\section*{Why does more pressure call for more ammonia to keep GaN from turning into liquid gallium?}

I hold GaN at growth temperature in a mixture of ammonia and hydrogen, and I want no liquid gallium on it. For
\begin{equation*}
\mathrm{MN(s)}+\tfrac32\,\mathrm{H_2}\rightleftharpoons \mathrm{M(l)}+\mathrm{NH_3}
\end{equation*}
with equilibrium constant $K_l$, I was given the condition $y/(1-y)^{3/2}>K_l P^{1/2}$, where $y$ is the ammonia fraction and $P$ the total pressure in standard units. The ammonia is taken as ``frozen'', so it does not crack. Where does this come from, and why is $P$ on the side that hurts? Raising $P$ at fixed $y$ also raises the ammonia pressure, so I expected it to help. And how do I get the smallest $y$ out of it?

\section*{Answer}

Compression raises the hydrogen pressure by the same factor as the ammonia pressure, but hydrogen enters the equilibrium with the power $3/2$ and ammonia with the power 1. The hydrogen therefore wins. The derivation below gives the condition, a closed formula for the smallest $y$, and the pressure up to which a given mixture protects the nitride.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The gas is ideal and consists of $\mathrm{NH_3}$ and $\mathrm{H_2}$, with mole fractions $y$ and $1-y$, where $0<y<1$. Metal-bearing vapours are left out of the balance.
\item The mixture is frozen: no $\mathrm{N_2}$ is present and none forms, either from ammonia or from the nitride. The reaction above is then the one path by which nitrogen passes between the solid and the gas.
\item Temperature $T$, total pressure $P$ and fraction $y$ at the surface are held fixed by a steady supply of fresh gas.
\item The nitride and the liquid metal are pure phases with flat surfaces. Surface energies are left out, and the chemical potentials of both phases are taken as independent of pressure.
\end{enumerate}

The standard pressure is $P^\circ=1$ bar, and I write $\pi=P/P^\circ$ for the pressure in standard units. All energies are per mole of reaction as written, from left to right. ``Liquid metal is prevented'' means that the nitride cannot lower the Gibbs energy by forming liquid, while any liquid present can lower it by turning into nitride.

\subsection*{Step 1: the Gibbs energy of the reaction}

Let the reaction advance by $d\xi$ moles. This creates $d\xi$ of liquid metal and of ammonia, and consumes $d\xi$ of nitride and $\tfrac32 d\xi$ of hydrogen. At fixed $T$ and $P$ the Gibbs energy of the condensed phases and the adjacent gas changes by $dG=\Delta_rG\,d\xi$, with
\begin{equation}
\Delta_rG=\mu_{\mathrm{M}}+\mu_{\mathrm{NH_3}}-\mu_{\mathrm{MN}}-\tfrac32\,\mu_{\mathrm{H_2}} .
\label{eq:mu}
\end{equation}
By premise 4 the condensed phases have their standard chemical potentials, $\mu_{\mathrm M}=\mu^\circ_{\mathrm M}$ and $\mu_{\mathrm{MN}}=\mu^\circ_{\mathrm{MN}}$. For each ideal gas, $\mu_i=\mu_i^\circ+RT\ln(p_i/P^\circ)$. Collecting the standard terms in $\Delta_rG^\circ$ gives
\begin{equation}
\Delta_rG=\Delta_rG^\circ+RT\ln Q,\qquad
Q=\frac{p_{\mathrm{NH_3}}/P^\circ}{(p_{\mathrm{H_2}}/P^\circ)^{3/2}} .
\label{eq:Q}
\end{equation}
The equilibrium constant is defined by $K_l=\exp(-\Delta_rG^\circ/RT)$. Substituting $\Delta_rG^\circ=-RT\ln K_l$ leaves
\begin{equation}
\Delta_rG=RT\,\ln\frac{Q}{K_l}.
\label{eq:drive}
\end{equation}

\subsection*{Step 2: which condensed phase survives}

At fixed $T$ and $P$ a spontaneous change lowers $G$. By premise 3, $Q$ does not change as the reaction advances, so the sign of $\Delta_rG$ stays the same until one condensed phase is used up. There are three cases:
\begin{itemize}
\item $Q>K_l$: $\Delta_rG>0$. Forming liquid from nitride would raise $G$, while the reverse reaction lowers it. Liquid metal is prevented.
\item $Q<K_l$: $\Delta_rG<0$. The nitride lowers $G$ by turning into liquid metal.
\item $Q=K_l$: $\Delta_rG=0$. Both phases coexist in any proportion, so liquid is not prevented.
\end{itemize}
Under the premises, liquid metal is therefore prevented if and only if $Q>K_l$.

\subsection*{Step 3: from partial pressures to $y$ and $P$}

The partial pressures are $p_{\mathrm{NH_3}}=yP$ and $p_{\mathrm{H_2}}=(1-y)P$. Hence
\begin{equation}
Q=\frac{y\,\pi}{(1-y)^{3/2}\,\pi^{3/2}}
 =\frac{y}{(1-y)^{3/2}}\;\pi^{-1/2}.
\end{equation}
Multiplying $Q>K_l$ by the positive number $\pi^{1/2}$ gives the condition you were given:
\begin{equation}
\boxed{\;\frac{y}{(1-y)^{3/2}}>K_l\,\pi^{1/2}\;}
\label{eq:main}
\end{equation}
The square root comes from the change in the amount of gas: the forward reaction consumes $3/2$ mole and releases 1 mole, a net loss of $1/2$ mole. Compression favours the side with less gas, which here is the side with the liquid metal.

\subsection*{Step 4: there is one threshold fraction}

Define $f(y)=y(1-y)^{-3/2}$ and $\kappa=K_l\,\pi^{1/2}$. The product rule gives
\begin{equation}
f'(y)=\frac{1}{(1-y)^{3/2}}+\frac{3y}{2(1-y)^{5/2}}
=\frac{1+y/2}{(1-y)^{5/2}}>0 .
\label{eq:fprime}
\end{equation}
Since $f$ is continuous and rises from 0 at $y=0$ without bound as $y\to1$, it takes each positive value $\kappa$ once. Call the solution of $f(y)=\kappa$ the threshold $y_{\min}$. Condition \eqref{eq:main} is then equivalent to $y>y_{\min}$.

\subsection*{Step 5: solving for the threshold}

Put $u=(1-y)^{-1/2}$, so that $y=1-u^{-2}$ and $u>1$. Then $f=(1-u^{-2})u^3$, and the threshold equation becomes a cubic without a quadratic term:
\begin{equation}
u^3-u=\kappa .
\label{eq:cubic}
\end{equation}
For a trigonometric solution, set $u=(2/\sqrt3)\cos\theta$. With $4\cos^3\theta-3\cos\theta=\cos3\theta$,
\begin{equation}
u^3-u=\frac{2}{3\sqrt3}\left(4\cos^3\theta-3\cos\theta\right)
=\frac{2}{3\sqrt3}\cos3\theta .
\end{equation}
For $0<\kappa\le 2/(3\sqrt3)$ this yields
\begin{equation}
y_{\min}=1-\frac{1}{u^2},\qquad
u=\frac{2}{\sqrt3}\cos\!\left[\frac13\arccos\!\left(\frac{3\sqrt3}{2}\,\kappa\right)\right].
\label{eq:ymin}
\end{equation}
The inverse cosine lies between 0 and $\pi_0/2$, where $\pi_0$ is the circle constant. Thus $\theta<\pi_0/6$ and $u>1$, as required. For $\kappa\ge2/(3\sqrt3)$ the same steps with $4\cosh^3\theta-3\cosh\theta=\cosh3\theta$ replace $\cos$ and $\arccos$ in \eqref{eq:ymin} by $\cosh$ and $\operatorname{arcosh}$. The two forms meet at $u=2/\sqrt3$, that is, at $y_{\min}=1/4$.

A simple bracket follows as well. The function $(1-y)^{3/2}$ has the second derivative $\tfrac34(1-y)^{-1/2}>0$, so it lies above its tangent at $y=0$:
\begin{equation}
1-\tfrac32 y<(1-y)^{3/2}<1 \qquad (0<y<1).
\end{equation}
Inserting this in $y_{\min}=\kappa(1-y_{\min})^{3/2}$ and solving the left inequality for $y_{\min}$ gives
\begin{equation}
\frac{\kappa}{1+\frac32\kappa}<y_{\min}<\kappa .
\label{eq:bracket}
\end{equation}
Replacing $y_{\min}$ by $\kappa=K_l\pi^{1/2}$ thus errs on the side of too much ammonia, by less than the fraction $\tfrac32\kappa$ of $\kappa$.

\subsection*{Step 6: the effect of pressure}

At fixed temperature $K_l$ is constant. Taking the logarithm of $f(y_{\min})=K_l\pi^{1/2}$ and differentiating with respect to $\ln\pi$ gives
\begin{equation}
\frac{d\ln y_{\min}}{d\ln\pi}=\frac{f(y_{\min})}{2\,y_{\min}f'(y_{\min})}
=\frac{1-y_{\min}}{2+y_{\min}} .
\end{equation}
This is positive and smaller than $1/2$. The threshold rises with pressure, but more slowly than its square root.

Conversely, condition \eqref{eq:main} can be solved for the pressure at a given $y$:
\begin{equation}
P<P_{\max}=P^\circ\left[\frac{f(y)}{K_l}\right]^2 .
\label{eq:pmax}
\end{equation}
A given mixture protects the nitride below $P_{\max}$ and fails to do so from $P_{\max}$ upwards.

\subsection*{Numerical illustration: a model of GaN at 1300~K and 1~bar}

Let M be gallium, and assume $\Delta_rG^\circ=$ 75~kJ/mol for the reaction at 1300~K. This is a round model parameter, so the results belong to the model and are not measured properties of GaN.

At 1~bar, $\pi=1$ and $\kappa=K_l=\exp(-\Delta_rG^\circ/RT)$, which is 0.09694\%. This is below $2/(3\sqrt3)$, so the cosine form \eqref{eq:ymin} applies. It gives
\begin{equation*}
y_{\min}=\text{0.09680\%},
\end{equation*}
or an ammonia partial pressure of 96.8~Pa. The threshold lies just inside the upper bound $\kappa$, in accord with \eqref{eq:bracket}.

Now take a mixture with 0.15\% ammonia. At 1~bar it is above the threshold: by \eqref{eq:drive}, forming liquid gallium would cost 4.74 kJ/mol. Compress the same mixture to 4~bar at the same temperature. The threshold rises to 0.1933\%, and forming the liquid now releases 2.75 kJ/mol of Gibbs energy. By \eqref{eq:pmax} the change of sign occurs at 2.40~bar. In this model, compression alone takes the mixture from protecting the nitride to letting it turn into liquid metal, although the ammonia partial pressure has risen by the same factor as the total pressure.

The threshold $y_{\min}$ climbs with pressure and crosses the fixed level of the mixture with 0.15\% ammonia at 2.40~bar. The figure shows both against the total pressure $P$, for the model at 1300~K with $\Delta_rG^\circ=$ 75~kJ/mol. To the left of the crossing the mixture lies above the threshold and protects the nitride; to the right it lies below, and the nitride can turn into liquid gallium.

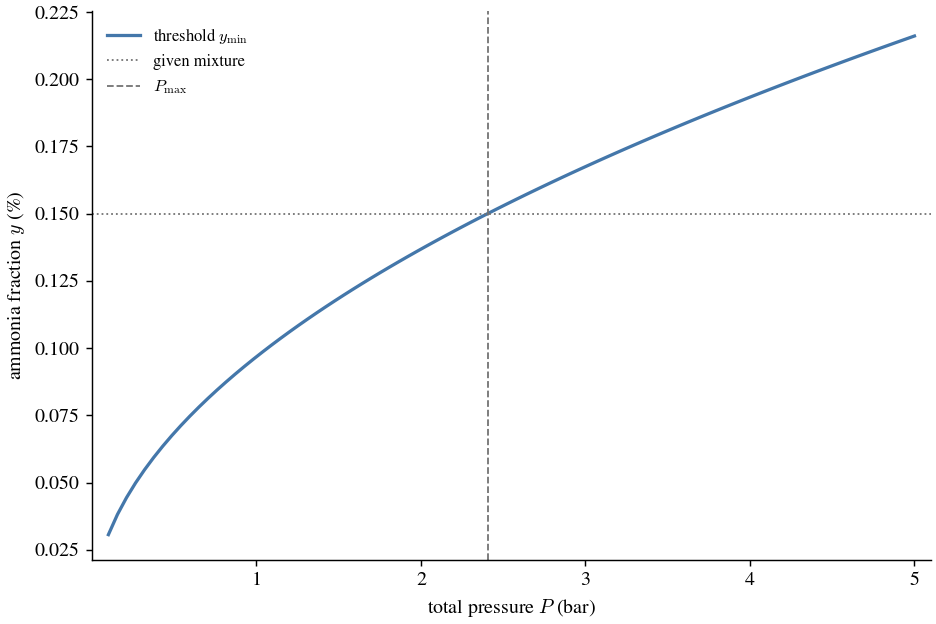

